# Spacing and direction of moiré fringes

## Premises

**Student:** Take two overlapping crystals and an objective aperture too small to pass a Bragg beam of either. Neither set of lattice planes is then resolved, so how can the image contain fringes?

**Lecturer:** A beam diffracted by the first crystal can be diffracted by the second back into the aperture, where it interferes with the direct beam. We derive the resulting moiré fringes from four premises.

1. A monochromatic plane electron wave of unit amplitude travels along $z$, through crystal 1 and then crystal 2. The scattering is elastic. Position in the plane of the specimen is $\mathbf r=(x,y)$, and a beam of transverse wave vector $\mathbf q$ is written $\exp(2\pi i\,\mathbf q\cdot\mathbf r)$.
2. Each crystal $j=1,2$ is a uniform slab, unstrained by the other, with reflecting planes of spacing $d_j$ parallel to $z$. Its reciprocal lattice vector $\mathbf g_j$ is normal to these planes and has length $1/d_j$, with no factor $2\pi$.
3. Each slab is a phase grating: it multiplies the wave by $\exp(i\chi_j)$, where $\chi_j$ is proportional to the electrostatic potential integrated through its thickness. There is no propagation between the two gratings. We drop the mean potential, which contributes a constant phase, and keep one Fourier component,
$$\chi_j=\varphi_j\cos\theta_j,\qquad \theta_j=2\pi\,\mathbf g_j\cdot\mathbf r,\qquad 0<\varphi_j\ll1 .\tag{1}$$
4. The lens is ideal and in focus, and the image is referred to unit magnification without rotation. The aperture passes the beams whose $\mathbf q$ lies inside it and removes the rest. The intensity is the squared modulus of the sum of the beams passed.

**Student:** The cosine is even, so $\mathbf g_j$ and $-\mathbf g_j$ describe the same grating. The angle between the two vectors is ambiguous.

**Lecturer:** We fix it by convention. Let $\beta$ be the angle from $\mathbf g_2$ to $\mathbf g_1$, positive in the sense from $x$ to $y$, which we call counterclockwise. Choose the signs of the vectors so that $|\beta|\le\pi/2$, and define

$$\Delta\mathbf g=\mathbf g_1-\mathbf g_2 .\tag{2}$$

## The beams behind two crystals

**Student:** By premise 3 the exit wave is $\psi=\exp[i(\chi_1+\chi_2)]$. Its modulus is 1 everywhere, so your model has no fringes at all.

**Lecturer:** It has none if every beam is passed. The contrast arises when the aperture removes some beams, so we must find out which beams there are. Through second order in the $\varphi_j$,

$$\psi=1+i(\chi_1+\chi_2)-\tfrac12(\chi_1+\chi_2)^2 .$$

Insert (1) and use $2\cos^2\theta=1+\cos2\theta$ and $2\cos\theta_1\cos\theta_2=\cos(\theta_1-\theta_2)+\cos(\theta_1+\theta_2)$. This gives

$$\begin{aligned}\psi={}&1-\tfrac14(\varphi_1^2+\varphi_2^2)+i(\varphi_1\cos\theta_1+\varphi_2\cos\theta_2)\\&-\tfrac14(\varphi_1^2\cos2\theta_1+\varphi_2^2\cos2\theta_2)\\&-\tfrac12\varphi_1\varphi_2\,[\cos(\theta_1-\theta_2)+\cos(\theta_1+\theta_2)] .\end{aligned}\tag{3}$$

Each cosine is half the sum of two exponentials and so stands for a pair of beams:

| Transverse wave vector | Amplitude of each beam |
|---|---|
| $0$ | $1-(\varphi_1^2+\varphi_2^2)/4$ |
| $\pm\mathbf g_j$ | $i\varphi_j/2$ |
| $\pm2\mathbf g_j$ | $-\varphi_j^2/8$ |
| $\pm(\mathbf g_1+\mathbf g_2)$ | $-\varphi_1\varphi_2/4$ |
| $\pm\Delta\mathbf g$ | $-\varphi_1\varphi_2/4$ |

**Student:** Neither grating contains the wave vector $\Delta\mathbf g$. What entitles you to call that beam diffracted?

**Lecturer:** Its amplitude factorises as $(i\varphi_1/2)(i\varphi_2/2)$. The first factor is the amplitude for diffraction by $\mathbf g_1$ in crystal 1, and the second is the amplitude for diffraction by $-\mathbf g_2$ in crystal 2. The amplitudes multiply and the wave vectors add. This is double diffraction, and the beam vanishes if either crystal is removed.

## The image

**Lecturer:** For a bright-field image, centre an aperture of radius $q_a$ on the direct beam, with

$$|\Delta\mathbf g|<q_a<\min(|\mathbf g_1|,|\mathbf g_2|).\tag{4}$$

This condition removes $\pm\mathbf g_j$ and $\pm2\mathbf g_j$. It also removes $\pm(\mathbf g_1+\mathbf g_2)$, because for $\cos\beta\ge0$ the sum is longer than either vector. What remains of (3) is

$$\psi_{\rm BF}=1-\tfrac14(\varphi_1^2+\varphi_2^2)-\tfrac12\varphi_1\varphi_2\cos(\theta_1-\theta_2).$$

Square it, keep terms through second order, and use $\theta_1-\theta_2=2\pi\,\Delta\mathbf g\cdot\mathbf r$:

$$I_{\rm BF}=1-\tfrac12(\varphi_1^2+\varphi_2^2)-\varphi_1\varphi_2\cos(2\pi\,\Delta\mathbf g\cdot\mathbf r).\tag{5}$$

**Student:** I distrust the minus sign. It makes the image darkest where the two sets of planes coincide, and nothing in the model absorbs electrons.

**Lecturer:** Where the planes coincide, the two gratings add and send the most intensity outside the aperture. To check this, move the aperture so that it passes $\mathbf g_1$ and $\mathbf g_2$ and none of the other beams in the table. The wave is then $\tfrac i2(\varphi_1e^{i\theta_1}+\varphi_2e^{i\theta_2})$, and the dark-field intensity is

$$I_{\rm DF}=\tfrac14\left[\varphi_1^2+\varphi_2^2+2\varphi_1\varphi_2\cos(2\pi\,\Delta\mathbf g\cdot\mathbf r)\right].\tag{6}$$

The pair $-\mathbf g_1,-\mathbf g_2$ gives the same intensity. Adding, we find $I_{\rm BF}+2I_{\rm DF}=1$ at every point through second order, so the missing electrons are accounted for. Equation (6) also shows that in dark field two singly diffracted beams suffice to give fringes, with the same wave vector $\Delta\mathbf g$ and the opposite contrast.

**Student:** All of this rests on weak phase gratings. Why should the same wave vector appear for thick crystals with multiple scattering?

**Lecturer:** Because it follows from translation symmetry. Set premise 3 aside for a moment and let a slab be any elastic scatterer that is unchanged by the lattice translations $\mathbf R$ in its plane. An incident beam $\mathbf q$ acquires the factor $\exp(2\pi i\,\mathbf q\cdot\mathbf R)$ under such a translation. The wave equation is linear and unchanged by the translation, so the outgoing wave acquires the same factor. Each outgoing beam $\mathbf q'$ therefore obeys $\exp[2\pi i(\mathbf q'-\mathbf q)\cdot\mathbf R]=1$, which says that $\mathbf q'-\mathbf q$ belongs to the reciprocal lattice of the slab.

Behind two slabs, every wave vector is then a sum of one vector from each reciprocal lattice. Two beams whose wave vectors differ by $\Delta\mathbf g$, with complex amplitudes $A$ and $A'$, contribute the interference term

$$2|A||A'|\cos(2\pi\,\Delta\mathbf g\cdot\mathbf r+\delta),$$

where $\delta$ is their phase difference. The thicknesses, or a gap between the slabs, enter through $A$ and $A'$. They change the strength and position of this term and leave its wave vector unchanged.

## Spacing

**Lecturer:** Return to (5) and define the fringe order $n(\mathbf r)=\Delta\mathbf g\cdot\mathbf r$. The dark fringes are the lines on which $n$ is an integer. A step perpendicular to $\Delta\mathbf g$ leaves $n$ unchanged, so **the fringes are straight lines normal to $\mathbf g_1-\mathbf g_2$**. A step of length $s$ along $\Delta\mathbf g$ raises $n$ by $s|\Delta\mathbf g|$. Neighbouring fringes differ in $n$ by 1, so their spacing is $D=1/|\Delta\mathbf g|$.

The square of (2) is

$$|\Delta\mathbf g|^2=\frac1{d_1^2}+\frac1{d_2^2}-\frac{2\cos\beta}{d_1d_2}=\frac{d_1^2+d_2^2-2d_1d_2\cos\beta}{d_1^2d_2^2},$$

and therefore

$$\boxed{D=\frac{d_1d_2}{\sqrt{d_1^2+d_2^2-2d_1d_2\cos\beta}}}\tag{7}$$

**Student:** There is a minus sign under the root. Could a twist cancel a mismatch of the spacings and make the fringes coarser?

**Lecturer:** Substitute $\cos\beta=1-2\sin^2(\beta/2)$:

$$D=\frac{d_1d_2}{\sqrt{(d_1-d_2)^2+4d_1d_2\sin^2(\beta/2)}} .\tag{8}$$

Mismatch and twist enter as two non-negative terms, so they cannot cancel. At fixed $d_1$ and $d_2$ the spacing is largest at $\beta=0$ and falls as $|\beta|$ grows.

Setting either term to zero gives the two special cases. For aligned crystals, $\beta=0$, we obtain the **parallel moiré**,

$$D_{\parallel}=\frac{d_1d_2}{|d_1-d_2|}.\tag{9}$$

For equal spacings, $d_1=d_2=d$, we obtain the **rotation moiré**,

$$D_{\rm rot}=\frac{d}{2\sin(|\beta|/2)},\tag{10}$$

whose leading term for small $\beta$, in radians, is $d/|\beta|$.

**Student:** Both diverge when the crystals become identical and aligned. Is that a failure of the formula?

**Lecturer:** In that limit $\Delta\mathbf g=0$ and the cosine in (5) is constant. The two gratings have merged into one of strength $\varphi_1+\varphi_2$, whose bright-field intensity is the uniform value $1-\tfrac12(\varphi_1+\varphi_2)^2$. An infinite spacing describes this uniform image.

## Direction

**Student:** If the fringes are a beat between two sets of planes, I would expect them to run along those planes.

**Lecturer:** Test that with the components of $\Delta\mathbf g$. Put the $x$ axis along $\mathbf g_2$, so that

$$\Delta\mathbf g=\left(\frac{\cos\beta}{d_1}-\frac1{d_2},\ \frac{\sin\beta}{d_1}\right).$$

Let $\omega$ be the counterclockwise angle from $\mathbf g_2$ to $\Delta\mathbf g$. The ratio of the components gives

$$\boxed{\tan\omega=\frac{d_2\sin\beta}{d_2\cos\beta-d_1}}\tag{11}$$

and their signs fix the quadrant. The fringes are normal to $\Delta\mathbf g$ and the planes of crystal 2 are normal to $\mathbf g_2$. Hence $\omega$, taken modulo $\pi$, is also the angle from those planes to the fringes.

For $\beta=0$ and $d_1\ne d_2$, the vector $\Delta\mathbf g$ lies along the $x$ axis, and the fringes do run along the planes. For $d_1=d_2=d$, the half-angle formulas give

$$\Delta\mathbf g=\frac{2\sin(\beta/2)}{d}\left(-\sin\frac\beta2,\ \cos\frac\beta2\right).$$

This vector is perpendicular to $(\cos\frac\beta2,\sin\frac\beta2)$, the bisector of $\mathbf g_1$ and $\mathbf g_2$. Rotation fringes therefore run along that bisector, at right angles to the mean direction of the planes.

**Student:** Then for nearly equal spacings a small twist must swing the fringes through a large angle.

**Lecturer:** It does. For $d_1\ne d_2$, differentiate (11) at $\beta=0$, where $\tan\omega=0$:

$$\left.\frac{d\omega}{d\beta}\right|_{\beta=0}=\frac{d_2}{d_2-d_1}.\tag{12}$$

The magnitude of this factor is $D_\parallel/d_1$, so the pattern magnifies a small rotation by the same factor as it magnifies the spacing. The fringes turn with crystal 1 if $d_1<d_2$ and against it if $d_1>d_2$. By (8), the spacing changes with the twist at second order, whereas the direction changes at first order.

**Student:** If I know crystal 2, can I recover crystal 1 from the fringes?

**Lecturer:** Up to a twofold choice. The spacing gives the length of $\Delta\mathbf g$ and the direction gives the line on which it lies. The cosine in (5) is even, so the sign remains open, and the two candidates for $\mathbf g_1$ are $\mathbf g_2\pm\Delta\mathbf g$.

## Displacements and dislocations

**Student:** Equation (1) puts a plane of each crystal through the origin. What happens if one crystal is shifted?

**Lecturer:** Displace crystal 1 by $\mathbf u$. Its potential at $\mathbf r$ is the one it formerly had at $\mathbf r-\mathbf u$, so $\theta_1$ becomes $2\pi\,\mathbf g_1\cdot(\mathbf r-\mathbf u)$. The steps leading to (5) are unchanged, and its cosine becomes $\cos2\pi n$ with

$$n(\mathbf r)=\Delta\mathbf g\cdot\mathbf r-\mathbf g_1\cdot\mathbf u .\tag{13}$$

For constant $\mathbf u$, a fringe of given order moves along $\Delta\mathbf g$ by $D\,\mathbf g_1\cdot\mathbf u$. A shift by one plane spacing thus moves the pattern by one fringe spacing, and $D$ and $\omega$ stay the same.

Now let a straight dislocation thread crystal 1 along $z$, while crystal 2 stays perfect. We add three premises. The displacement $\mathbf u(\mathbf r)$ is independent of $z$. Outside a core region it is smooth and varies so slowly that we treat each neighbourhood as a rigidly shifted crystal, to which (13) applies. The dislocation is perfect, meaning that its Burgers vector, defined on a counterclockwise loop round the core by

$$\oint d\mathbf u=\mathbf b,$$

is a lattice vector of crystal 1.

**Student:** Then $\mathbf u$ is many-valued, and so is $n$. An image cannot have several intensities at one point.

**Lecturer:** Integrate the change of (13) round the loop. The term $\Delta\mathbf g\cdot\mathbf r$ returns to its starting value, which leaves

$$\oint dn=-\mathbf g_1\cdot\mathbf b .\tag{14}$$

The product of a reciprocal lattice vector and a lattice vector of the same crystal is an integer. The values of $n$ at one point therefore differ by integers, and $\cos2\pi n$ is single-valued.

Next walk round the loop and count the dark fringes crossed, with $+1$ when $n$ rises through an integer and $-1$ when it falls through one. The total equals the net change of $n$, which is $-\mathbf g_1\cdot\mathbf b$. A fringe that enters the loop and leaves it again has the higher values of $n$ on the same side along its whole length, so its two crossings have opposite signs and cancel. The total counts the fringes that enter and do not leave. A loop that does not enclose the core has $\oint d\mathbf u=0$ and a total of zero, so the endings lie at the core. The net number of terminating fringes is

$$\boxed{N=|\mathbf g_1\cdot\mathbf b|}\tag{15}$$

**Student:** The fringes belong to $\Delta\mathbf g$. Why does the count not involve $\Delta\mathbf g\cdot\mathbf b$, or the elastic constants?

**Lecturer:** The displacement acts on crystal 1 and leaves crystal 2 in place, so in (13) it is multiplied by $\mathbf g_1$. As for elasticity, two displacement fields with the same $\mathbf b$ differ by a single-valued field, which contributes nothing to (14). Such a field can bend the fringes but cannot change $N$. For the same reason, when $\mathbf g_1\cdot\mathbf b=0$ the fringes may bend near the dislocation, but the net number that end there is zero.

## Numerical illustration: a model of Pd on Au(111)

**Lecturer:** Take a bilayer of contact metals, with face-centred cubic Pd as crystal 1 and face-centred cubic Au as crystal 2. Both have $[111]$ along the beam, and their cube axes are parallel at $\beta=0$. We assume the round lattice parameters $a_1$ = 0.39 nm and $a_2$ = 0.41 nm, and each layer keeps its own. The numbers that follow are results of this model.

The reciprocal lattice vectors are $(h,k,l)/a$, with the indices all even or all odd. Those perpendicular to the beam obey $h+k+l=0$. Three odd numbers cannot sum to zero, so the indices are even, and the shortest vectors are the six of type 220: $\pm(2\bar20)$, $\pm(02\bar2)$ and $\pm(\bar202)$. Neighbouring vectors make an angle of $\pi/3$. With $d=a/\sqrt8$ we have $d_1$ = 0.1379 nm and $d_2$ = 0.1450 nm.

Equation (9) gives $D_\parallel$ = 2.83 nm, which is 20.5 times $d_1$. For a twisted Pd layer, (7) and (11) give:

| Twist $\beta$ (degrees) | Spacing $D$ (nm) | Fringe rotation $\omega$ (degrees) |
|---|---|---|
| 0 | 2.83 | 0 |
| 1 | 2.67 | 19.7 |
| 2 | 2.32 | 35.9 |
| 5 | 1.41 | 62.7 |

A twist of 1° reduces the spacing by 5.6 percent and turns the fringes by 19.7°. The initial slope (12) is 20.5.

The plot below shows the spacing (7) against the twist on logarithmic axes, with $d_1$ and $d_2$ fixed at their Pd and Au values, together with the parallel moiré (9) and the rotation moiré (10) for $d=\sqrt{d_1d_2}$. The spacing lies below both, approaching $D_\parallel$ = 2.83 nm at small twist and the rotation moiré at large twist. The two regimes meet at $\beta$ = 2.9°, where the mismatch and twist terms in (8) are equal and $D=D_\parallel/\sqrt2$.

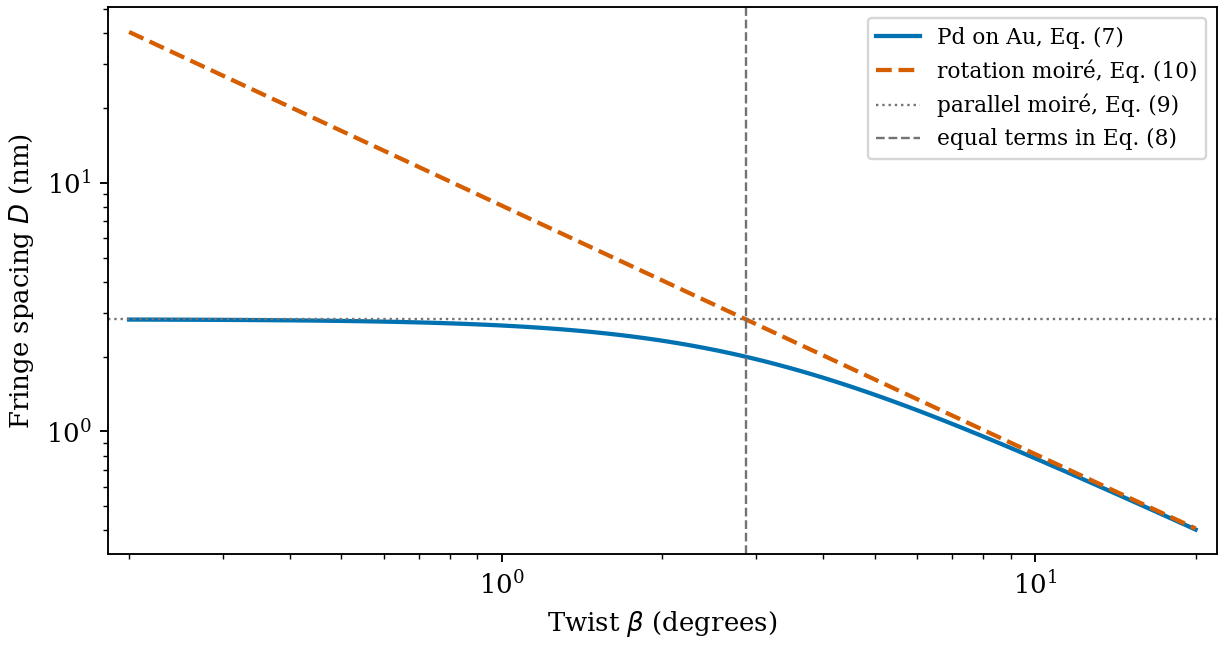

**Student:** Each crystal now has three gratings, and you derived the result for one. Their cross terms could enter the aperture.

**Lecturer:** Put three cosines into each $\chi_j$ and examine the second-order beams, which are sums of two wave vectors. Assume an aperture radius $q_a$ = 3 nm⁻¹. The singly diffracted beams lie outside it, at 7.25 nm⁻¹ and 6.90 nm⁻¹. Within one crystal, a sum of two 220 vectors is either zero or at least as long as a 220 vector.

Between the crystals, two vectors that do not correspond make an angle of at least $\pi/3-|\beta|$. Even at the largest twist in the table their difference is at least 6.54 nm⁻¹ long, so those beams are removed too. The corresponding pairs have $|\Delta\mathbf g|$ no larger than 0.711 nm⁻¹ and are passed. Through second order the modulation of the image is thus the sum of three cosines like the one in (5), with equal spacing and with directions $\pi/3$ apart.

**Student:** If the bilayer is warmed and both lattices expand, the fringes should at least move apart.

**Lecturer:** That depends on the difference of two rates. Let each layer expand freely, with linear expansion coefficient $\alpha_j$. At $\beta=0$ we have $1/D_\parallel=1/d_1-1/d_2$, and differentiating with respect to the temperature $T$ gives

$$\frac1{D_\parallel}\frac{dD_\parallel}{dT}=D_\parallel\left(\frac{\alpha_1}{d_1}-\frac{\alpha_2}{d_2}\right)=\frac{\alpha_1d_2-\alpha_2d_1}{d_2-d_1}.$$

The compiled values at 293 K (Kaye and Laby) are 11.8 ppm/K for Pd and 14.2 ppm/K for Au. With our assumed lattice parameters the relative change of the spacing is −35 ppm/K. It is negative: the mismatch grows fast enough that the fringes move closer together while both lattices expand.

**Student:** A dislocation in the Pd layer has one Burgers vector. Does it end the same number of fringes in all three sets?

**Lecturer:** Each set has its own $\mathbf g_1$ in (15). For $\mathbf b=\tfrac12a_1[uvw]$ the product is $\mathbf g_1\cdot\mathbf b=\tfrac12(hu+kv+lw)$. Take the reflections in the order $(2\bar20)$, $(02\bar2)$, $(\bar202)$.

For $\mathbf b=\tfrac12a_1[1\bar10]$, which lies in the plane of the film, the products are $2$, $-1$ and $-1$. Two fringes end in the first set and one in each of the others. For the inclined vector $\mathbf b=\tfrac12a_1[110]$ the products are $0$, $1$ and $-1$, so no fringe ends in the first set and one ends in each of the others. These counts contain neither the lattice parameters nor the twist, and they hold for every row of the table.